\section*{How an adsorption-energy error moves a surface phase boundary}

A surface phase diagram gives, for each temperature $T$ and gas pressure $p$, the surface structure of lowest free energy. This page derives how far the line between a bare and a covered surface moves when the calculated adsorption energy is wrong by $\delta E$ per atom. The reaction is
\begin{equation}
\frac{1}{2}\,\mathrm{X_2(g)} + {*} \;\rightleftharpoons\; \mathrm{X}^{*},
\label{eq:reaction}
\end{equation}
where $*$ is an empty site and $\mathrm{X}^{*}$ an adsorbed atom. The two results are
\begin{equation}
\ln\frac{p_c}{p_t}=\frac{2\,\delta E}{kT}\quad(\mathrm{fixed}\ T),
\qquad
\delta T\simeq\frac{\delta E}{\Delta s}=\frac{T\,\delta E}{\Delta h}\quad(\mathrm{fixed}\ p).
\label{eq:summary}
\end{equation}
The subscript $t$ marks the true boundary and $c$ the calculated one. The shift $\delta T$ is calculated minus true. The adsorption entropy $\Delta s$ and enthalpy $\Delta h$ are per adsorbed atom and are taken at the true boundary.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gas is ideal, consists of $\mathrm{X_2}$ and is in equilibrium with the surface.
\item The bare phase $\alpha$ and the covered phase $\beta$ have fixed compositions. On equal areas they contain equal numbers of metal atoms, and $\beta$ contains $n>0$ more X atoms than $\alpha$.
\item The free energies $F_\alpha(T)$ and $F_\beta(T)$ of these areas do not depend on gas pressure.
\item The calculation errs in static electronic energies, which do not depend on temperature. Its vibrational, rotational and translational terms are correct.
\item Adsorption is exothermic at the boundary, so $\Delta h<0$.
\end{enumerate}

$E_\alpha$ and $E_\beta$ are the static energies of the areas in premise 2, $E_{\mathrm{X_2}}$ is that of one molecule, and $k$ is the Boltzmann constant. The adsorption energy is the energy of the products minus that of the reactants,
\begin{equation}
E_{\mathrm{ads}}=\frac{E_\beta-E_\alpha}{n}-\frac{1}{2}E_{\mathrm{X_2}} .
\label{eq:eads}
\end{equation}
A more negative value therefore means stronger binding. The error is calculated minus true:
\begin{equation}
\delta E=\frac{\delta E_\beta-\delta E_\alpha}{n}-\frac{1}{2}\,\delta E_{\mathrm{X_2}} .
\label{eq:error}
\end{equation}
An error shared by both surfaces cancels in the first term. Half of the error in the molecule enters $\delta E$ with a minus sign. A positive $\delta E$ means that the calculation binds the atom too weakly.

\subsection*{Step 1: the condition for the boundary}

At given $T$ and chemical potential $\mu_{\mathrm X}$, the stable phase has the lowest value of $F_i-n_i\mu_{\mathrm X}-N_{\mathrm M}\mu_{\mathrm M}$, where $n_i$ counts the X atoms and $N_{\mathrm M}$ the metal atoms. The metal term is the same for both phases and drops out of their difference. Equilibrium with the molecular gas requires $\mu_{\mathrm X}=\mu_{\mathrm{X_2}}/2$. The difference per added atom is
\begin{equation}
\Delta g(T,p)=\frac{F_\beta(T)-F_\alpha(T)}{n}-\frac{1}{2}\,\mu_{\mathrm{X_2}}(T,p).
\label{eq:dg}
\end{equation}
The covered phase is stable where $\Delta g<0$, the bare phase where $\Delta g>0$, and the boundary is the line $\Delta g=0$.

For an ideal gas with standard pressure $p^\circ$,
\begin{equation}
\mu_{\mathrm{X_2}}(T,p)=\mu^\circ_{\mathrm{X_2}}(T)+kT\ln\frac{p}{p^\circ}.
\label{eq:mu}
\end{equation}
Inserting this in Eq.~(\ref{eq:dg}) separates the pressure dependence:
\begin{equation}
\Delta g(T,p)=\Delta g^\circ(T)-\frac{kT}{2}\ln\frac{p}{p^\circ}.
\label{eq:split}
\end{equation}
The factor $1/2$ appears because one adsorbed atom uses half a molecule.

\subsection*{Step 2: the same condition for isolated sites}

Reaction (\ref{eq:reaction}) can also describe independent sites that fill gradually. Let $f(T)$ be the free energy of an occupied site minus that of an empty one. The grand partition function of one site is
\begin{equation}
\Xi=1+\exp\!\left(\frac{\mu_{\mathrm X}-f}{kT}\right).
\label{eq:xi}
\end{equation}
The coverage $\theta$ is the mean occupation:
\begin{equation}
\theta=kT\,\frac{\partial\ln\Xi}{\partial\mu_{\mathrm X}}
=\frac{1}{1+\exp(\Delta g/kT)},\qquad \Delta g=f-\mu_{\mathrm X}.
\label{eq:theta}
\end{equation}
Thus $\Delta g=0$ is the line $\theta=1/2$. What follows applies to this half-coverage line as well as to the boundary between two phases of fixed composition.

\subsection*{Step 3: shift in pressure at fixed temperature}

By premise 4, the calculated free energy difference is the true one plus a constant:
\begin{equation}
\Delta g_c(T,p)=\Delta g(T,p)+\delta E .
\label{eq:dgc}
\end{equation}
At one temperature, Eq.~(\ref{eq:split}) gives two boundary conditions, one for the true pressure $p_t$ and one for the calculated pressure $p_c$:
\begin{equation}
\frac{kT}{2}\ln\frac{p_t}{p^\circ}=\Delta g^\circ(T),
\qquad
\frac{kT}{2}\ln\frac{p_c}{p^\circ}=\Delta g^\circ(T)+\delta E .
\label{eq:two}
\end{equation}
Subtracting the first from the second removes $\Delta g^\circ$ and $p^\circ$:
\begin{equation}
\ln\frac{p_c}{p_t}=\frac{2\,\delta E}{kT}.
\label{eq:pshift}
\end{equation}
No expansion was made, so under the premises this holds for any size of $\delta E$. If binding is too weak in the calculation, a higher pressure is needed to cover the surface, and $p_c>p_t$.

Suppose that all you know is a bound, $|\delta E|\le\epsilon$. Solving Eq.~(\ref{eq:pshift}) for $p_t$ then gives the interval
\begin{equation}
p_c\,e^{-2\epsilon/kT}\le p_t\le p_c\,e^{2\epsilon/kT}.
\label{eq:band}
\end{equation}
A symmetric error bar in energy becomes a symmetric error bar in $\ln p$. The energy error that moves the boundary by one decade is $(kT/2)\ln 10$.

\subsection*{Step 4: shift in temperature at fixed pressure}

Now hold $p$ fixed. The true boundary lies at $T$ and the calculated one at $T+\delta T$, so
\begin{equation}
\Delta g(T,p)=0,\qquad \Delta g(T+\delta T,p)+\delta E=0 .
\label{eq:tcond}
\end{equation}
The temperature derivative follows from $S_i=-\partial F_i/\partial T$ for the surfaces and $s_{\mathrm{X_2}}=-(\partial\mu_{\mathrm{X_2}}/\partial T)_p$ for the gas:
\begin{equation}
\left(\frac{\partial\Delta g}{\partial T}\right)_p=-\Delta s,
\qquad
\Delta s(T,p)=\frac{S_\beta-S_\alpha}{n}-\frac{1}{2}\,s_{\mathrm{X_2}}(T,p).
\label{eq:ds}
\end{equation}
Expanding the second condition in Eq.~(\ref{eq:tcond}) to first order gives $-\Delta s\,\delta T+\delta E=0$, hence
\begin{equation}
\delta T\simeq\frac{\delta E}{\Delta s(T,p)} .
\label{eq:tshift1}
\end{equation}
The enthalpy change is $\Delta h=\Delta g+T\Delta s$. At the true boundary $\Delta g=0$, so $\Delta s=\Delta h/T$ and
\begin{equation}
\delta T\simeq\frac{T\,\delta E}{\Delta h}.
\label{eq:tshift2}
\end{equation}
Since $\Delta h<0$, binding that is too weak lowers the calculated boundary temperature.

\paragraph{Which entropy?} The entropy in Eq.~(\ref{eq:tshift1}) belongs to the boundary pressure. Differentiating Eq.~(\ref{eq:split}) relates it to the standard value:
\begin{equation}
\Delta s(T,p)=\Delta s^\circ(T)+\frac{k}{2}\ln\frac{p}{p^\circ}.
\label{eq:standard}
\end{equation}
The two agree at $p=p^\circ$ and differ at every other pressure. The enthalpy has no such correction, because the pressure terms cancel in $\Delta g+T\Delta s$. Equation~(\ref{eq:tshift2}) can therefore be used with the standard enthalpy at the boundary temperature.

\subsection*{Step 5: check the two shifts against the slope}

The true boundary obeys $\ln(p_t/p^\circ)=2\Delta g^\circ/kT$. The Gibbs--Helmholtz relation, $d(\Delta g^\circ/T)/dT=-\Delta h/T^2$, gives its slope:
\begin{equation}
\frac{d\ln p_t}{dT}=-\frac{2\,\Delta h}{kT^2}.
\label{eq:slope}
\end{equation}
In a plot of $\ln p$ against $T$, the error raises the line by $2\delta E/kT$. To return to the original pressure, move along the line by minus this rise divided by the slope:
\begin{equation}
\delta T\simeq-\frac{2\,\delta E/kT}{-2\,\Delta h/kT^2}=\frac{T\,\delta E}{\Delta h}.
\label{eq:geometry}
\end{equation}
This is Eq.~(\ref{eq:tshift2}) again. The factor 2 cancels, which is why it appears in the pressure shift and not in the temperature shift.

\subsection*{Step 6: the next term, and correcting a calculated line}

Let $\Delta c=(\partial\Delta h/\partial T)_p=T(\partial\Delta s/\partial T)_p$ be the heat-capacity change per adsorbed atom. To second order, Eq.~(\ref{eq:tcond}) becomes
\begin{equation}
\Delta s\,\delta T+\frac{\Delta c}{2T}\,(\delta T)^2=\delta E .
\label{eq:quad}
\end{equation}
Put the first-order result into the quadratic term and use $\Delta s=\Delta h/T$. With $x=\delta E/\Delta h$,
\begin{equation}
\delta T\simeq T\left[x-\frac{T\,\Delta c}{2\,\Delta h}\,x^2\right].
\label{eq:second}
\end{equation}
If $\Delta c=0$ throughout the interval between the two temperatures, $\Delta s$ is constant there and the linear formula has no remainder.

In practice you start from the calculated boundary at $T_c$ and want the true one at $T_t$. The true free energy difference is $\Delta g_c-\delta E$, so the same expansion about $T_c$ gives
\begin{equation}
T_t-T_c\simeq-\frac{T_c\,\delta E}{\Delta h_c},
\label{eq:back}
\end{equation}
where $\Delta h_c$ is the calculated enthalpy at $T_c$, including the error $\delta E$.

\subsection*{Numerical illustration: Cl on Cu(100) at 700 K}

Take $\delta E=+0.1$ eV per Cl atom. The pressure shift needs no further data:
\begin{equation}
\frac{2\,\delta E}{kT}=3.32,
\qquad
\frac{p_c}{p_t}=27.5 .
\label{eq:nump}
\end{equation}
The calculated boundary is too high by 1.44 decades. An error of 0.0694 eV would move it by one decade.

The temperature shift needs $\Delta h$, for which we use a model of the adsorption system. Its true adsorption energy is assumed to be $E_{\mathrm{ads}}=-1.8$ eV per atom. Each adsorbed atom has three harmonic modes of assumed quantum $w=25$ meV, and the vibrations of the metal are assumed not to change on adsorption. The free energy per adsorbed atom, measured from half the static energy of the molecule, is then
\begin{equation}
f(T)=E_{\mathrm{ads}}+3kT\ln\!\left[2\sinh\frac{w}{2kT}\right].
\label{eq:model}
\end{equation}
The gas molecule has mass $m=2\times35.45$ amu, an assumed rotational temperature $\Theta_r=0.35$ K and an assumed vibrational temperature $\Theta_v=800$ K. It is treated as a classical rotor of symmetry number 2 and a harmonic oscillator, with a nondegenerate electronic ground state. Measured from its static energy, its chemical potential is $kT\ln[p/z(T)]$ with
\begin{equation}
z(T)=kT\left(\frac{2\pi mkT}{h^2}\right)^{3/2}\frac{T}{2\Theta_r}\,
\frac{1}{2\sinh(\Theta_v/2T)} .
\label{eq:z}
\end{equation}
Here $h$ is the Planck constant. Hence $\Delta g=f-(kT/2)\ln(p/z)$, and the true boundary of the model is $p_t=z\,e^{2f/kT}$. At 700 K this gives $\log_{10}(p_t/\mathrm{Pa})=-11.97$.

Applying $\Delta h=-T^2\,\partial(\Delta g/T)/\partial T$ at fixed $p$ gives
\begin{equation}
\Delta h=E_{\mathrm{ads}}+\frac{3w}{2}\coth\frac{w}{2kT}
-\frac{1}{2}\left[\frac{7}{2}kT+\frac{k\Theta_v}{2}\coth\frac{\Theta_v}{2T}\right].
\label{eq:dh}
\end{equation}
Its value is $-1.755$ eV per atom, so $\Delta s=\Delta h/T=-2.51$ meV/K. The first-order shift is
\begin{equation}
\delta T\simeq\frac{T\,\delta E}{\Delta h}=-39.88\ \mathrm{K}.
\label{eq:numt}
\end{equation}
Solving $\Delta g(T+\delta T,p_t)+\delta E=0$ numerically, with $p_t$ held at its value for 700 K, gives $-39.85$ K. For an error of the opposite sign, the numerical shift is $+39.91$ K.

Binding that is too weak moves the boundary to higher pressure at fixed $T$ and to lower temperature at fixed $p$, and binding that is too strong does the reverse. The curves show the model's true boundary and the calculated ones for $\delta E=\pm0.1$ eV, with $E_{\mathrm{ads}}=-1.8$ eV, $w=25$ meV, $\Theta_r=0.35$ K and $\Theta_v=800$ K held fixed. The marked lines cross on the true boundary at 700 K; the pressure shifts are read along the vertical one and the temperature shifts along the horizontal one.

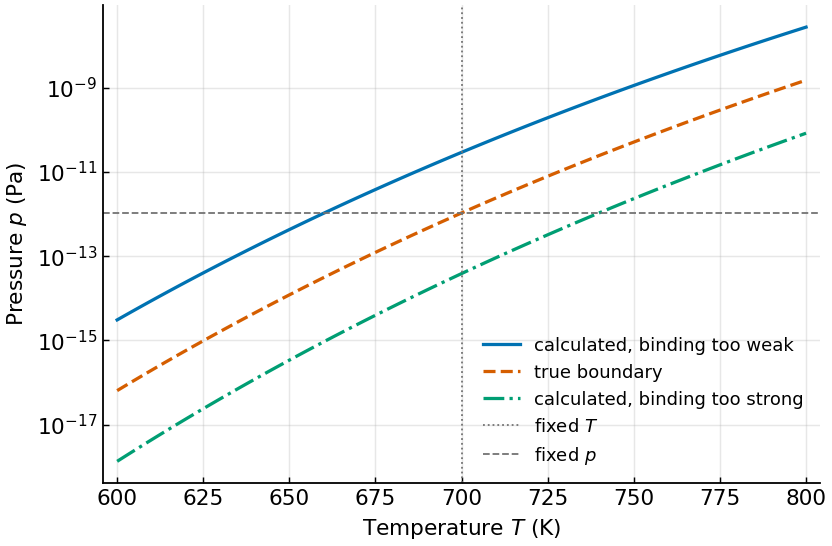

The standard entropy at $p^\circ=100$ kPa is $\Delta s^\circ=-0.824$ meV/K in this model. Putting it into Eq.~(\ref{eq:tshift1}) by mistake would give $-121$ K, more than twice the correct magnitude. The pressure factor in Eq.~(\ref{eq:nump}) follows from $T$ and $\delta E$ under the stated premises, whereas the temperature shift also depends on the assumed parameters and belongs to the model.